# Metastable melting point of a low-temperature polymorph: notes in the margin

**The statement under comment.** A pure substance is held at fixed pressure. Its crystal α is stable below $T_1$, its crystal β between $T_1$ and $T_2$, and its liquid L above $T_2$. The molar enthalpies of transition, $h_1=H_\beta-H_\alpha$ and $h_2=H_L-H_\beta$, are *constant*. Then α, *with β kept out*, melts at

$$T_m=\frac{h_1+h_2}{h_1/T_1+h_2/T_2},\qquad T_1<T_m<T_2 .$$

**Conventions.** $G$, $H$ and $S$ are molar quantities of single bulk phases, without strain or interface terms. A difference is taken as the phase formed on heating minus the phase it replaces. The range of temperature considered contains $T_1$ and $T_2$, and within it $h_1$ and $h_2$ do not change, except in Problems 6 and 8(d).

## Note 1, on "constant"

**Problem 1.** The statement assumes constant enthalpies, yet its denominator contains entropies. Show that a constant enthalpy of transition $h$ implies a constant entropy of transition, and find the Gibbs energy of transition at any temperature $T$ in the range. The two phases are in equilibrium at $T_0$.

**Solution.** The Gibbs–Helmholtz equation at fixed pressure reads

$$\frac{d}{dT}\left(\frac{\Delta G}{T}\right)=-\frac{h}{T^2}.$$

Equilibrium at $T_0$ means $\Delta G(T_0)=0$. Integration from $T_0$ to $T$ with constant $h$ gives

$$\frac{\Delta G(T)}{T}=h\left(\frac1T-\frac1{T_0}\right),\qquad \Delta G(T)=h\left(1-\frac{T}{T_0}\right).$$

The entropy of transition follows from the slope:

$$\Delta S=-\frac{d\,\Delta G}{dT}=\frac{h}{T_0}.$$

It does not depend on $T$. The divisor is therefore the equilibrium temperature $T_0$, even when the transition is considered at another temperature. For $h\neq0$ and $T\ne T_0$ the quotient $h/T$ differs from $\Delta S$, because $\Delta G=h-T\Delta S$ is then not zero.

Applied to the two transitions, this gives the entropies $s_1=h_1/T_1$ and $s_2=h_2/T_2$, and

$$G_\beta-G_\alpha=h_1\left(1-\frac{T}{T_1}\right),\qquad G_L-G_\beta=h_2\left(1-\frac{T}{T_2}\right).$$

## Note 2, on "low-temperature"

**Problem 2.** The inequality $T_1<T_m<T_2$ will need the signs of $h_1$ and $h_2$. Derive them from the order in which the phases are stable.

**Solution.** At fixed temperature and pressure the stable phase has the lowest molar Gibbs energy. Just below $T_1$ that phase is α, so $G_\beta-G_\alpha>0$ there. By Problem 1 this difference is $h_1(1-T/T_1)$, and the bracket is positive for $T<T_1$. Hence $h_1>0$.

Just below $T_2$ the stable phase is β, so $G_L-G_\beta=h_2(1-T/T_2)>0$ with a positive bracket. Hence $h_2>0$.

Division by the positive temperatures gives $s_1>0$ and $s_2>0$. The order in which the phases are stable thus fixes the signs, and no separate assumption is needed. Both transitions absorb heat when they run in the direction of heating.

## Note 3, on "$h_1+h_2$"

**Problem 3.** The two enthalpies belong to transitions at two different temperatures. Justify their addition, and derive $T_m$.

**Solution.** Enthalpy is a state function, so at one common temperature $T$

$$H_L-H_\alpha=(H_L-H_\beta)+(H_\beta-H_\alpha).$$

The value of the first bracket at $T_2$ and that of the second at $T_1$ may be inserted here, because constancy carries each of them to the common temperature. The phase β serves as an intermediate state in the bookkeeping and need not be formed.

The same addition holds for the Gibbs energies:

$$G_L-G_\alpha=h_1\left(1-\frac{T}{T_1}\right)+h_2\left(1-\frac{T}{T_2}\right)=(h_1+h_2)-T(s_1+s_2).$$

With β kept out, α and L coexist where this difference vanishes:

$$T_m=\frac{h_1+h_2}{s_1+s_2}=\frac{h_1+h_2}{h_1/T_1+h_2/T_2}.$$

Since $s_1+s_2>0$, there is one such temperature. Insertion of $h_1+h_2=T_m(s_1+s_2)$ gives a form that shows the direction of the process:

$$G_L-G_\alpha=(s_1+s_2)(T_m-T).$$

Below $T_m$ the liquid has the higher Gibbs energy, and above $T_m$ it has the lower one. The crossing is therefore a melting point on heating.

## Note 4, on "$T_1<T_m<T_2$"

**Problem 4.** Prove the inequality, and find where between $T_1$ and $T_2$ the metastable melting point lies.

**Solution.** Multiply the numerator and denominator of $T_m$ by $T_1T_2$, and write $N=h_1T_2+h_2T_1$, which is positive:

$$T_m=\frac{(h_1+h_2)T_1T_2}{N}.$$

Subtraction gives the two distances

$$T_m-T_1=\frac{h_2T_1(T_2-T_1)}{N},\qquad T_2-T_m=\frac{h_1T_2(T_2-T_1)}{N}.$$

By Problem 2 every factor on the right is positive, so both distances are positive. This proves the inequality. Their ratio is

$$\frac{T_m-T_1}{T_2-T_m}=\frac{h_2T_1}{h_1T_2}=\frac{s_2}{s_1}\cdot\frac{T_1\,T_2}{T_2\,T_1}=\frac{s_2}{s_1}.$$

The metastable melting point divides the interval as a lever with the entropies as weights:

$$T_m=\frac{s_1T_1+s_2T_2}{s_1+s_2}.$$

The same temperature is also a mean with the enthalpies as weights, but then it is the reciprocals that are averaged:

$$\frac1{T_m}=\frac{h_1}{h_1+h_2}\cdot\frac1{T_1}+\frac{h_2}{h_1+h_2}\cdot\frac1{T_2}.$$

Two limits follow. If $h_1\to0$ at fixed $h_2$, then $T_m\to T_2$: the polymorphs differ little in Gibbs energy, and α melts close to the melting point of β. If $h_2\to0$ at fixed $h_1$, then $T_m\to T_1$.

## Note 5, on "with β kept out"

**Problem 5.** At $T_m$ the phases α and L have equal Gibbs energies. Show that this equilibrium is constrained, find the driving force towards β, and show that β's lead over the better of its two rivals is greatest at just this temperature.

**Solution.** Take β as the zero of Gibbs energy. The other two phases then become straight lines in $T$:

$$G_\alpha-G_\beta=s_1(T-T_1),\qquad G_L-G_\beta=s_2(T_2-T).$$

The first line rises from zero at $T_1$, and the second falls to zero at $T_2$. They meet at $T_m$, at the height

$$D=s_1(T_m-T_1)=\frac{s_1s_2}{s_1+s_2}(T_2-T_1)=\frac{h_1h_2(T_2-T_1)}{h_1T_2+h_2T_1}>0 .$$

A mixture of $n_\alpha$ moles of α and $n_L$ moles of L at $T_m$ has the same total Gibbs energy for every division of a fixed sum $n_\alpha+n_L$. Conversion of a small amount $dn$ of either phase to β lowers the total by $D\,dn$. The mixture is thus in equilibrium under the constraint that β is absent, and it loses this status when the constraint is lifted.

The lead of β over the better rival is the lower of the two lines. Between $T_1$ and $T_m$ the lower line is the rising one, and between $T_m$ and $T_2$ it is the falling one. The lead therefore has its maximum $D$ at $T_m$.

The signs of the differences give the full order of the phases:

| Range | Order of Gibbs energies |
|---|---|
| $T<T_1$ | $G_\alpha<G_\beta<G_L$ |
| $T_1<T<T_m$ | $G_\beta<G_\alpha<G_L$ |
| $T_m<T<T_2$ | $G_\beta<G_L<G_\alpha$ |
| $T>T_2$ | $G_L<G_\beta<G_\alpha$ |

In the third row α can lower its Gibbs energy by melting, although the temperature is below the melting point of β. In the same row a liquid cannot lower its Gibbs energy by crystallising to α. Direct crystallisation of α thus has a driving force once the liquid is cooled below $T_m$.

## Note 6, on "constant" once more

**Problem 6.** Let the enthalpies vary with temperature. Which part of the statement survives? Then treat constant differences of heat capacity, $c_1=C_\beta-C_\alpha\ge0$ and $c_2=C_L-C_\beta\ge0$, not both zero, and find the direction in which the metastable melting point moves. Here $h_1$ denotes the value at $T_1$, $h_2$ the value at $T_2$, and $s_1=h_1/T_1$, $s_2=h_2/T_2$ are positive.

**Solution.** Let $g(T)=G_L-G_\alpha$ be continuous. At $T_1$ the phases α and β have equal Gibbs energies. If L lies above β there, then $g(T_1)>0$. At $T_2$ the phases L and β have equal Gibbs energies. If α lies above β there, then $g(T_2)<0$. By the intermediate value theorem $g$ vanishes somewhere between $T_1$ and $T_2$. The existence of a crossing inside the interval therefore rests on the order of the phases at its two ends, and constant enthalpies are needed for the formula.

For one transition with $h(T)=h_0+c(T-T_0)$, the integration of Problem 1 gives

$$\Delta G=-T\int_{T_0}^{T}\frac{h(x)}{x^2}\,dx=h_0\left(1-\frac{T}{T_0}\right)+c\,\varphi(T,T_0),$$

$$\varphi(T,T_0)=T-T_0-T\ln\frac{T}{T_0}.$$

The derivative of $\varphi$ with respect to $T$ is $-\ln(T/T_0)$, positive below $T_0$ and negative above. Hence $\varphi$ has its maximum, zero, at $T=T_0$ and is negative elsewhere. Addition of the two transitions gives

$$g(T)=(s_1+s_2)(T_m-T)+c_1\varphi(T,T_1)+c_2\varphi(T,T_2),$$

where $T_m$ is still the value from the formula with constant enthalpies. At $T=T_m$ the first term vanishes and the rest is negative, so $g(T_m)<0$.

Now assume $s_2>c_2\ln(T_2/T_1)$. The entropy of melting of β, $s_2+c_2\ln(T/T_2)$, is then positive from $T_1$ to $T_2$. Hence $G_L-G_\beta$ falls to zero at $T_2$ and is positive at $T_1$, so that $g(T_1)>0$. The entropy of the first transition, $s_1+c_1\ln(T/T_1)$, is positive in the same interval. The slope of $g$ is minus the sum of the two entropies, so $g$ decreases and has one zero $T_m'$ there. Since $g(T_1)>0>g(T_m)$,

$$T_1<T_m'<T_m .$$

Under these premises the formula with constant enthalpies is an upper bound.

## Note 7, on reading the formula backwards

**Problem 7.** Suppose that $T_1$, $T_2$ and $h_2$ are known and that $T_m$ has been measured. Find $h_1$, for constant enthalpies, and the relative error that a small error $\delta T$ in $T_m$ brings to it.

**Solution.** The ratio of distances in Problem 4, solved for $h_1$, is

$$h_1=h_2\,\frac{T_1}{T_2}\cdot\frac{T_2-T_m}{T_m-T_1}.$$

The logarithmic derivative with respect to $T_m$ is

$$\frac{1}{h_1}\frac{dh_1}{dT_m}=-\frac{1}{T_2-T_m}-\frac{1}{T_m-T_1}=-\frac{T_2-T_1}{(T_2-T_m)(T_m-T_1)}.$$

A reading that is too high therefore gives an enthalpy that is too low. To first order the size of the relative error is

$$\frac{|\delta h_1|}{h_1}=\frac{(T_2-T_1)\,|\delta T|}{(T_2-T_m)(T_m-T_1)}\ge\frac{4\,|\delta T|}{T_2-T_1}.$$

The bound holds because the product of two distances with a fixed sum is greatest when they are equal. It is reached when $T_m$ lies midway between $T_1$ and $T_2$, which by the lever rule means $s_1=s_2$. Near either end of the interval the error grows without limit.

## Note 8, on use: a contact metal in a heat pulse

**Problem 8.** A model contact metal has two crystal forms, α and β. Its assumed parameters are $T_1=$ 900 K, $T_2=$ 1500 K, $h_1=$ 4 kJ/mol and $h_2=$ 14 kJ/mol. A film of α is heated in a pulse so short that, by premise, no β forms during the heating.

(a) Find the metastable melting point and the driving force towards β there.

(b) Decide whether α can melt at a peak temperature of 1200 K, and at one of 1400 K.

(c) Find the heat balance if α melts at the higher peak temperature and the melt then crystallises to β at that temperature.

(d) Repeat the calculation of the melting point with the assumed heat capacity differences $c_1=$ 1 J/(mol K) and $c_2=$ 2 J/(mol K), the enthalpies above now being the values at $T_1$ and $T_2$.

(e) A second model metal has the same $T_1$, $T_2$ and $h_2$, constant enthalpies, and an unknown $h_1$. A made-up reading puts its metastable melting point at 1320 K, with an error of 6 K. Find $h_1$.

**Solution.** (a) The entropies of transition are $s_1=$ 4.44 J/(mol K) and $s_2=$ 9.33 J/(mol K). The sum of the enthalpies is 18.0 kJ/mol, and division by the sum of the entropies gives

$T_m=$ 1306.5 K.

This lies between $T_1$ and $T_2$, at a distance of 194 K below the melting point of β. The driving force towards β at $T_m$ is $D=$ 1.81 kJ/mol, for α and for the melt alike.

(b) The two straight lines of Problem 5 give the Gibbs energies relative to β:

| $T$ (K) | $G_\alpha-G_\beta$ (kJ/mol) | $G_L-G_\beta$ (kJ/mol) |
|---|---|---|
| 900 | 0 | 5.60 |
| 1200 | 1.33 | 2.80 |
| 1306.5 | 1.81 | 1.81 |
| 1400 | 2.22 | 0.933 |
| 1500 | 2.67 | 0 |

At 1200 K the melt lies above α, so α has no driving force to melt. At 1400 K the melt lies below α by 1.29 kJ/mol, so melting lowers the Gibbs energy, although β would still be solid at this temperature.

The comparison of α with the melt in (b) rests on the two straight lines of Problem 5, which are plotted from $T_1$ to $T_2$ for $h_1=$ 4 kJ/mol and $h_2=$ 14 kJ/mol, with β as the zero of Gibbs energy. To the left of their crossing at $T_m=$ 1306.5 K the line of α is the lower one, and to the right that of the melt. The lower of the two lines, which is the lead of β over its better rival, peaks at the crossing.

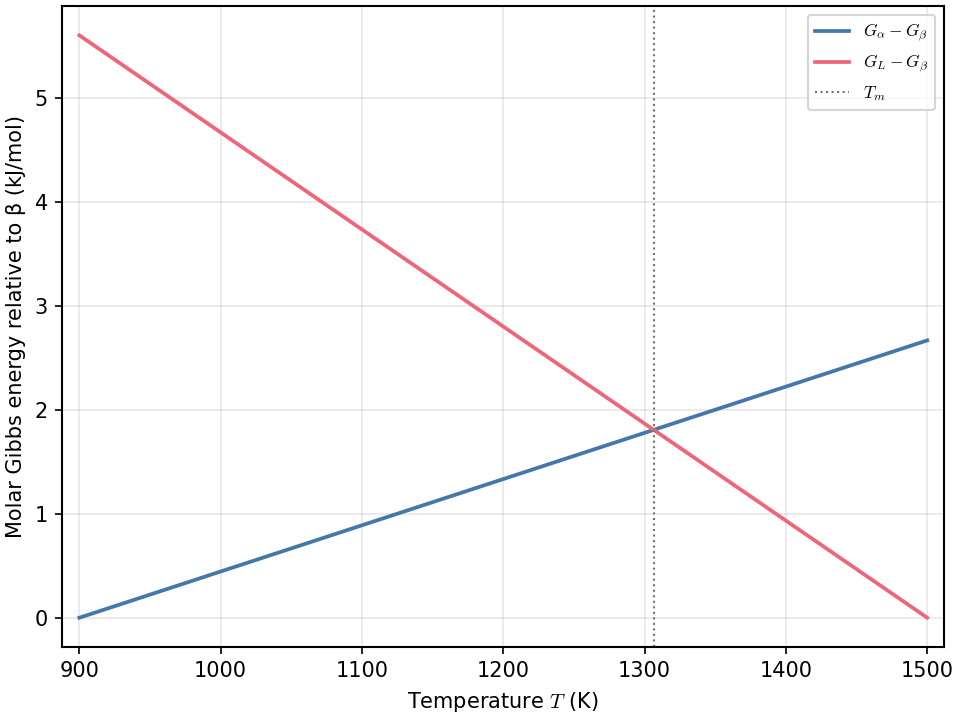

(c) Melting of α absorbs $h_1+h_2=$ 18.0 kJ/mol. Crystallisation of the melt to β releases $h_2=$ 14 kJ/mol. The net heat absorbed is $h_1=$ 4 kJ/mol, the same as for the direct change from α to β. Each of the two steps lowers the Gibbs energy, by 1.29 kJ/mol and 0.933 kJ/mol respectively.

(d) The condition of Problem 6 is met, since $c_2\ln(T_2/T_1)=$ 1.02 J/(mol K) is smaller than $s_2$. The zero of $g(T)$, found numerically, is $T_m'=$ 1298.8 K. It lies below the value in (a) and above $T_1$, as the bound requires.

(e) The formula of Problem 7 gives $h_1=$ 3.60 kJ/mol. The error in the reading changes this by 4.8 percent to first order. A reading above the $T_m$ of the first metal thus belongs to a smaller enthalpy of transition between the polymorphs.